# Why does the mean energy of sputtered atoms depend on the logarithm of a cutoff?

## Question

I am trying to find the average kinetic energy of sputtered atoms from the Thompson spectrum,

$$f(E)\propto\frac{E}{(E+U)^3},$$

where $U$ is the surface binding energy. The curve peaks at $U/2$ and can be normalised, so I expected a mean close to $U$. But my integral for the mean does not converge. If I stop it at some $E_{\max}\gg U$, I am supposed to get

$$\langle E\rangle\simeq 2U\left[\ln\frac{E_{\max}}{U}-\frac32\right].$$

Where does the $-3/2$ come from, what fixes $E_{\max}$, and how large is the error of this formula? Does it matter that the spectrum is cut sharply? I would like to see every step, with a worked case such as platinum under 2 keV Xe⁺.

## Answer

Your integral does diverge, and your formula is the correct leading behaviour for a sharp cutoff. The spectrum falls as $E^{-2}$ at high energy, so the integrand of the mean falls as $1/E$, and its integral is a logarithm. Below I derive the spectrum together with its cutoff from a cascade model, evaluate the mean in closed form, and then bound what the leading formula leaves out.

### 1. Premises and conventions

Ions of mass $M_1$ and energy $E_i$ strike a target made of atoms of mass $M_2$. The model has four premises.

1. **Collisions.** All collisions are classical, non-relativistic, elastic and binary, and the struck atom is free and at rest beforehand. Scattering is isotropic in the centre-of-mass frame, as for hard spheres. A moving target atom has a mean free path $\lambda$ that is independent of its energy, and it loses no energy between collisions.
2. **Source.** The ions make $S$ collisions per unit volume and time, steadily and uniformly, and enter each of these collisions with the full energy $E_i$.
3. **Flux at the surface.** The moving atoms that reach the surface from inside have the energy distribution of the unbounded medium, and their directions are taken to be isotropic.
4. **Barrier.** The surface is a planar potential step of height $U>0$. It lowers the kinetic energy of the normal motion by $U$ and leaves the parallel momentum unchanged.

Inside the target an atom has kinetic energy $\varepsilon$ and polar angle $\theta'$. Outside it has kinetic energy $E$ and polar angle $\theta$. Both angles are measured from the outward normal.

The spectrum $f(E)$ is a distribution **per emitted atom**: $f(E)\,dE$ is the fraction of the atoms leaving the surface in a given time that have energies in $dE$. The brackets $\langle\cdot\rangle$ denote the average with this weight, and $\ln$ is the natural logarithm.

### 2. The largest recoil energy

An ion of speed $v_i$ and an atom at rest have the centre-of-mass speed $v_c=M_1v_i/(M_1+M_2)$. In the centre-of-mass frame the atom moves with speed $v_c$, and an elastic collision turns its velocity through an angle $\Theta$ without changing the magnitude. Its final speed in the laboratory is the magnitude of that change of velocity, $2v_c\sin(\Theta/2)$. It therefore receives the energy

$$T=2M_2v_c^2\sin^2\frac{\Theta}{2}=T_m\sin^2\frac{\Theta}{2},$$

where

$$T_m=\gamma E_i,\qquad \gamma=\frac{4M_1M_2}{(M_1+M_2)^2}.\tag{1}$$

Isotropic scattering means that $\cos\Theta$ is uniformly distributed between $-1$ and $1$. Since $T=T_m(1-\cos\Theta)/2$ is linear in $\cos\Theta$, the recoil energy is uniformly distributed between $0$ and $T_m$. The ions thus create $S/T_m$ recoils per unit volume, time and energy in that interval.

For a collision between two target atoms the masses are equal and $\gamma=1$. An atom of energy $\varepsilon'$ then gives its partner an energy uniformly distributed between $0$ and $\varepsilon'$. It keeps the remainder, which is uniformly distributed over the same interval. Each such collision therefore puts $2/\varepsilon'$ atoms per unit energy into the range below $\varepsilon'$.

### 3. The spectrum inside the target

Let $\Psi(\varepsilon)\,d\varepsilon$ be the number of collisions per unit volume and time made by moving target atoms with energies in $d\varepsilon$. Each collision removes an atom from that energy interval. In the steady state this loss equals the gain from the ions plus the gain from collisions at higher energies:

$$\Psi(\varepsilon)=\frac{S}{T_m}+2\int_\varepsilon^{T_m}\frac{\Psi(\varepsilon')}{\varepsilon'}\,d\varepsilon',\qquad 0<\varepsilon\le T_m.\tag{2}$$

Above $T_m$ we have $\Psi=0$, because no recoil is created there and a collision with an atom at rest cannot raise the energy of a moving atom.

Differentiating (2) gives $d\Psi/d\varepsilon=-2\Psi/\varepsilon$, so $\Psi$ is a constant times $\varepsilon^{-2}$. Setting $\varepsilon=T_m$ in (2) gives $\Psi(T_m)=S/T_m$, which fixes the constant:

$$\Psi(\varepsilon)=\frac{S\,T_m}{\varepsilon^2},\qquad 0<\varepsilon\le T_m.\tag{3}$$

The inverse-square law holds right up to $T_m$ and then drops to zero. In this model the sharp cutoff is a consequence of the premises.

An atom of speed $v_a$ collides at the rate $v_a/\lambda$. The scalar flux per unit energy, which is the number density per unit energy times the speed, is therefore $\lambda\Psi(\varepsilon)$. By premise 3, a share $d\Omega'/4\pi$ of it lies in the solid angle $d\Omega'$. Projection on the normal gives the number of atoms that arrive at the surface per unit area and time:

$$d^{2}J=\frac{\lambda S T_m}{4\pi}\,\frac{d\varepsilon}{\varepsilon^2}\,\cos\theta'\,d\Omega'.\tag{4}$$

### 4. Crossing the barrier

By premise 4 an atom escapes if $\varepsilon\cos^2\theta'>U$. We take $T_m>U$, so that some atoms do. Conservation of energy and of parallel momentum gives

$$E=\varepsilon-U,\qquad E\sin^2\theta=\varepsilon\sin^2\theta'.$$

At fixed energy these relations map the escape cone one-to-one onto the outer hemisphere: the edge of the cone, $\cos^2\theta'=U/\varepsilon$, goes to $\theta=\pi/2$. Differentiating the second relation at fixed energy gives

$$E\sin\theta\cos\theta\,d\theta=\varepsilon\sin\theta'\cos\theta'\,d\theta'.$$

The azimuth is unchanged, so

$$\cos\theta'\,d\Omega'=\frac{E}{E+U}\,\cos\theta\,d\Omega .$$

Inserting this and $d\varepsilon=dE$ into (4), we obtain the emitted current

$$d^{2}J=\frac{\lambda S T_m}{4\pi}\,\frac{E}{(E+U)^3}\,\cos\theta\,dE\,d\Omega,\qquad 0\le E\le E_{\max},\tag{5}$$

with

$$E_{\max}=\gamma E_i-U.\tag{6}$$

This is the Thompson spectrum. Two powers of $E+U$ in the denominator come from the cascade, and the remaining factor $E/(E+U)$ comes from refraction at the barrier. Because (5) is a function of energy times a function of angle, the mean energy is the same in every direction of emission. Integration over the hemisphere supplies the factor $\int\cos\theta\,d\Omega=\pi$.

### 5. The two integrals

Introduce the dimensionless quantities

$$u=\frac{E}{U},\qquad x=\frac{E_{\max}}{U},\qquad X=1+x=\frac{T_m}{U},$$

and define

$$I_0(x)=\int_0^x\frac{u\,du}{(1+u)^3},\qquad I_1(x)=\int_0^x\frac{u^2\,du}{(1+u)^3}.$$

From (5), the current of atoms is $J=\lambda ST_mI_0/(4U)$, and the kinetic energy that they carry away per unit area and time is $Q=\lambda ST_mI_1/4$. The mean energy per atom is their ratio,

$$\langle E\rangle=\frac{Q}{J}=U\,\frac{I_1(x)}{I_0(x)},\tag{7}$$

from which $\lambda$ and $S$ have cancelled.

**Normalisation.** With $v=1+u$,

$$I_0=\int_1^X\left(\frac1{v^2}-\frac1{v^3}\right)dv=\frac12-\frac1X+\frac1{2X^2}=\frac{x^2}{2(1+x)^2}.\tag{8}$$

The normalised spectrum is therefore

$$f(E)=2U\left(1+\frac1x\right)^2\frac{E}{(E+U)^3},\qquad 0\le E\le E_{\max}.\tag{9}$$

As $x\to\infty$, $I_0$ tends to $1/2$. This is why you could normalise the spectrum without a cutoff, and the reciprocal of this limit is the factor of two in your formula.

**First moment.** The same substitution, with $u^2=v^2-2v+1$, gives

$$I_1=\int_1^X\left(\frac1v-\frac2{v^2}+\frac1{v^3}\right)dv=\ln X-2\left(1-\frac1X\right)+\frac12\left(1-\frac1{X^2}\right).$$

The first term is the logarithm. The other two converge as $X\to\infty$, to $-2$ and $+1/2$, and **their sum is the $-3/2$**. The constant is negative because the integrand $(1-1/v)^2/v$ lies below the pure tail $1/v$ over the whole range. Putting the rational terms over a common denominator,

$$I_1=\ln(1+x)-\frac{x(2+3x)}{2(1+x)^2}.\tag{10}$$

**The mean.** Dividing (10) by (8),

$$\boxed{\;\langle E\rangle=U\left[2\left(1+\frac1x\right)^2\ln(1+x)-3-\frac2x\right]\;}\tag{11}$$

This holds for every $x>0$ and for any spectrum of the form $E/(E+U)^3$ that is cut sharply at $E_{\max}$. The value (6) of the cutoff rests on premises 1 to 4.

As a check, let $x\to0$. The spectrum then becomes proportional to $E$ on the interval from $0$ to $E_{\max}$, and such a triangle has the mean $2E_{\max}/3$. Expanding the logarithm in (11) to third order gives $\langle E\rangle\to 2Ux/3$, which agrees.

### 6. The leading formula and its error

For a high cutoff put $y=1/x$ and write $\ln(1+x)=\ln x+\ln(1+y)$. Equation (11) becomes

$$\frac{\langle E\rangle}{U}=2\ln x-3+\rho(x),$$

$$\rho(x)=\left(4y+2y^2\right)\ln x+g(y),\qquad g(y)=2(1+y)^2\ln(1+y)-2y.$$

The derivatives of $g$ are

$$g'=4(1+y)\ln(1+y)+2y,\qquad g''=4\ln(1+y)+6,\qquad g'''=\frac{4}{1+y}.$$

Hence $g(0)=g'(0)=0$ and $g''(0)=6$, while $0<g'''<4$ for $y>0$. Taylor's theorem with the Lagrange remainder then gives $g=3y^2+\tfrac23\eta y^3$ for some $\eta$ between 0 and 1, so that

$$\rho(x)=\frac{4\ln x}{x}+\frac{2\ln x+3}{x^2}+\frac{2\eta}{3x^3},\qquad 0<\eta<1.\tag{12}$$

Every term vanishes as $x\to\infty$, which proves

$$\boxed{\;\langle E\rangle\simeq2U\left[\ln\frac{E_{\max}}{U}-\frac32\right],\qquad E_{\max}\gg U\;}\tag{13}$$

with a leading error of $4U\ln x/x$. For $x\ge1$ the remainder (12) is positive, so (13) is a lower bound on the mean in that range.

We can also make "much larger" quantitative. For $x>e$ each of $\ln x/x$, $\ln x/x^2$ and $g(1/x)$ decreases with $x$, so $\rho$ decreases. The mean itself increases with the cutoff, since differentiating (7) at fixed $U$ gives

$$\frac{d\langle E\rangle}{dE_{\max}}=f(E_{\max})\left(E_{\max}-\langle E\rangle\right)>0.$$

The relative error $U\rho/\langle E\rangle$ therefore falls steadily for $x>e$. Solving numerically for the point where it equals one per cent shows that (13) is better than this for $x$ above about 271. At the other end, (13) is negative for $x<e^{3/2}$, and (11) is the form to use there.

By (6), $E_{\max}\simeq\gamma E_i$ for a high cutoff. To leading order, then, doubling the ion energy adds $2U\ln2$ to the mean, and the two masses enter through the additive term $2U\ln\gamma$.

### 7. What happens without a cutoff

Since (13) is a lower bound that grows without limit, the mean diverges as $E_{\max}\to\infty$, and it does so logarithmically. To see which atoms are responsible, write the mean as an integral over $\ln E$:

$$\langle E\rangle=\int E^2f(E)\,d(\ln E),\qquad E^2f(E)=2U\left(1+\frac1x\right)^2\left(\frac{E}{E+U}\right)^3.$$

For $U\ll E\le E_{\max}$ the integrand approaches the constant $2U$. Each decade of the tail therefore adds $2U\ln10$ to the mean. A decade higher up holds a tenth as many atoms, but each of them carries ten times the energy.

The peak and the median stay finite. The derivative of $E/(E+U)^3$ is $(U-2E)/(E+U)^4$, so the peak lies at $U/2$ whenever $E_{\max}>U/2$. By (8), the fraction of atoms with energies below $E$ is

$$P(E)=\frac{I_0(E/U)}{I_0(x)}=\left(1+\frac1x\right)^2\left(\frac{E}{E+U}\right)^2.\tag{14}$$

Setting $P=1/2$ and taking the square root gives the median,

$$E_{\rm med}=\frac{Ux}{\sqrt2\,(1+x)-x}\;\longrightarrow\;\left(1+\sqrt2\right)U\qquad(x\to\infty).\tag{15}$$

The share of the emitted *energy* carried by atoms below $E$ is $I_1(E/U)/I_1(x)$. Define $E_h$ as the energy that divides the emitted energy into equal halves:

$$I_1(E_h/U)=\tfrac12I_1(x).\tag{16}$$

For $x\to\infty$ both arguments grow without limit, and (10) turns this condition into $\ln(E_h/U)-\tfrac32=\tfrac12\left(\ln x-\tfrac32\right)$. Thus $E_h\simeq e^{3/4}\sqrt{UE_{\max}}$. By (14), the fraction of atoms above $E_h$ behaves as $2U/E_h$ and tends to zero. Half of the energy is carried by an ever smaller share of the atoms, which is why the position of the peak does not fix the mean.

### 8. Does the sharpness of the cutoff matter?

It affects the constant and leaves the coefficient of the logarithm unchanged. Multiply (3), and with it (5), by a non-negative taper $w(s)$, where $s=\varepsilon/T_m=v/X$. Suppose that $|w(s)-1|\le Ks^p$ on $0<s\le1$ for some constants $K$ and $0<p<1$.

The change in the normalisation integral obeys

$$|\Delta I_0|\le KX^{-p}\int_1^\infty v^{p-2}\,dv=\frac{KX^{-p}}{1-p},$$

which tends to zero even after multiplication by $\ln X$. The change in the first moment is

$$\Delta I_1=\int_{1/X}^1\left(1-\frac1{Xs}\right)^2\frac{w(s)-1}{s}\,ds\;\longrightarrow\;C_w=\int_0^1\frac{w(s)-1}{s}\,ds.$$

The limit follows by dominated convergence, because the magnitude of the integrand is bounded by the integrable function $Ks^{p-1}$. Equation (7) then gives

$$\langle E\rangle\simeq2U\left[\ln\frac{E_{\max}}{U}-\frac32+C_w\right].\tag{17}$$

For a concrete case, replace the source term $S/T_m$ in (2) by $(S/T_m)(T_m/\varepsilon-1)$, with $S$ now a scale factor. This source favours soft recoils but injects the same power per unit volume, $ST_m/2$. Substitution shows that the balance is then solved by $\Psi=ST_m(1-\varepsilon/T_m)/\varepsilon^2$. So $w=1-s$ and $C_w=-1$, and the $-3/2$ becomes $-5/2$. At finite $X$ the extra term $-v/X$ can be integrated term by term as in section 5, with the result

$$\langle E\rangle_w=U\,\frac{I_1-1+2X^{-1}\ln X+X^{-2}}{I_0-X^{-1}\left(\ln X-1+X^{-1}\right)}.\tag{18}$$

### 9. Numerical illustration: Xe⁺ on platinum

Take $E_i$ = 2 keV, with the masses $M_1$ = 131.29 amu for Xe⁺ and $M_2$ = 195.08 amu for Pt. For the barrier take an assumed round value, $U$ = 6 eV. The results below are those of the model target defined by this barrier, the mass of platinum and premises 1 to 4.

Equation (1) gives $\gamma$ = 0.9618 and $T_m$ = 1924 eV. By (6) the cutoff is $E_{\max}$ = 1918 eV, so $x$ = 319.6 and $\ln x$ = 5.767.

| Quantity | Formula | Value (eV) |
|---|---|---|
| Most probable energy | $U/2$ | 3.0 |
| Median energy | (15) | 14.3 |
| Mean, leading formula | (13) | 51.2 |
| Mean, closed form | (11) | 51.6 |
| Mean with the taper $w=1-s$ | (18) | 41.2 |
| Energy $E_h$ that halves the emitted energy | (16) | 209.9 |

The leading formula lies below the closed form by 0.434 eV, or 0.84 % of the mean. The first term of (12), $4U\ln x/x$, accounts for 0.433 eV of this difference. The taper lowers the mean by 10.4 eV, so here the shape of the cutoff matters more than ten times as much as the remainder dropped in (13).

The closed form (11) is compared below with the leading formula (13), the tapered mean (18) and the median (15), all in units of $U$ and as functions of the cutoff, with the platinum case marked at $x$ = 319.6. The leading formula is negative for $x<e^{3/2}$ but approaches the closed form from below as $x$ grows, whereas the tapered mean tends to a parallel line $2U$ lower. Both means keep rising as $2U\ln x$, while the median levels off at $(1+\sqrt2)U$.

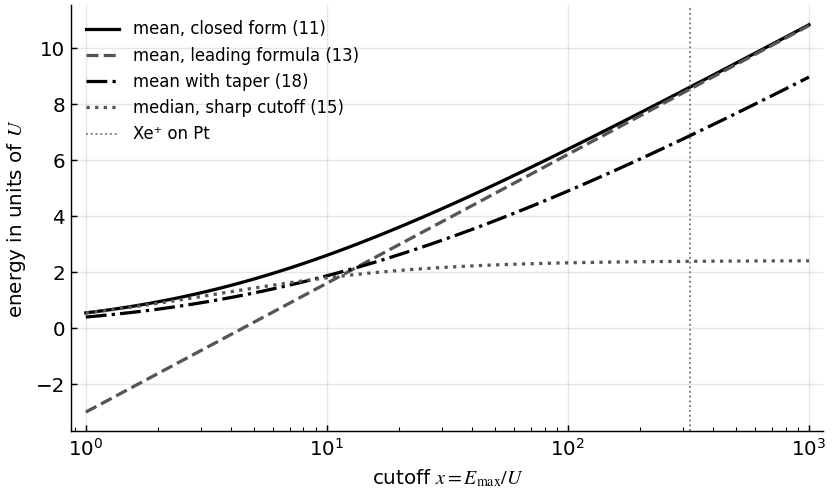

With the sharp cutoff, (14) shows that 19.2 % of the atoms have more than the mean energy, and by (10) they carry 77.4 % of the emitted energy. The fastest 4.9 % of the atoms, those above $E_h$, carry half of it. This tail raises the model's mean energy to 51.6 eV, which is 3.6 times the median and 17.2 times the most probable energy.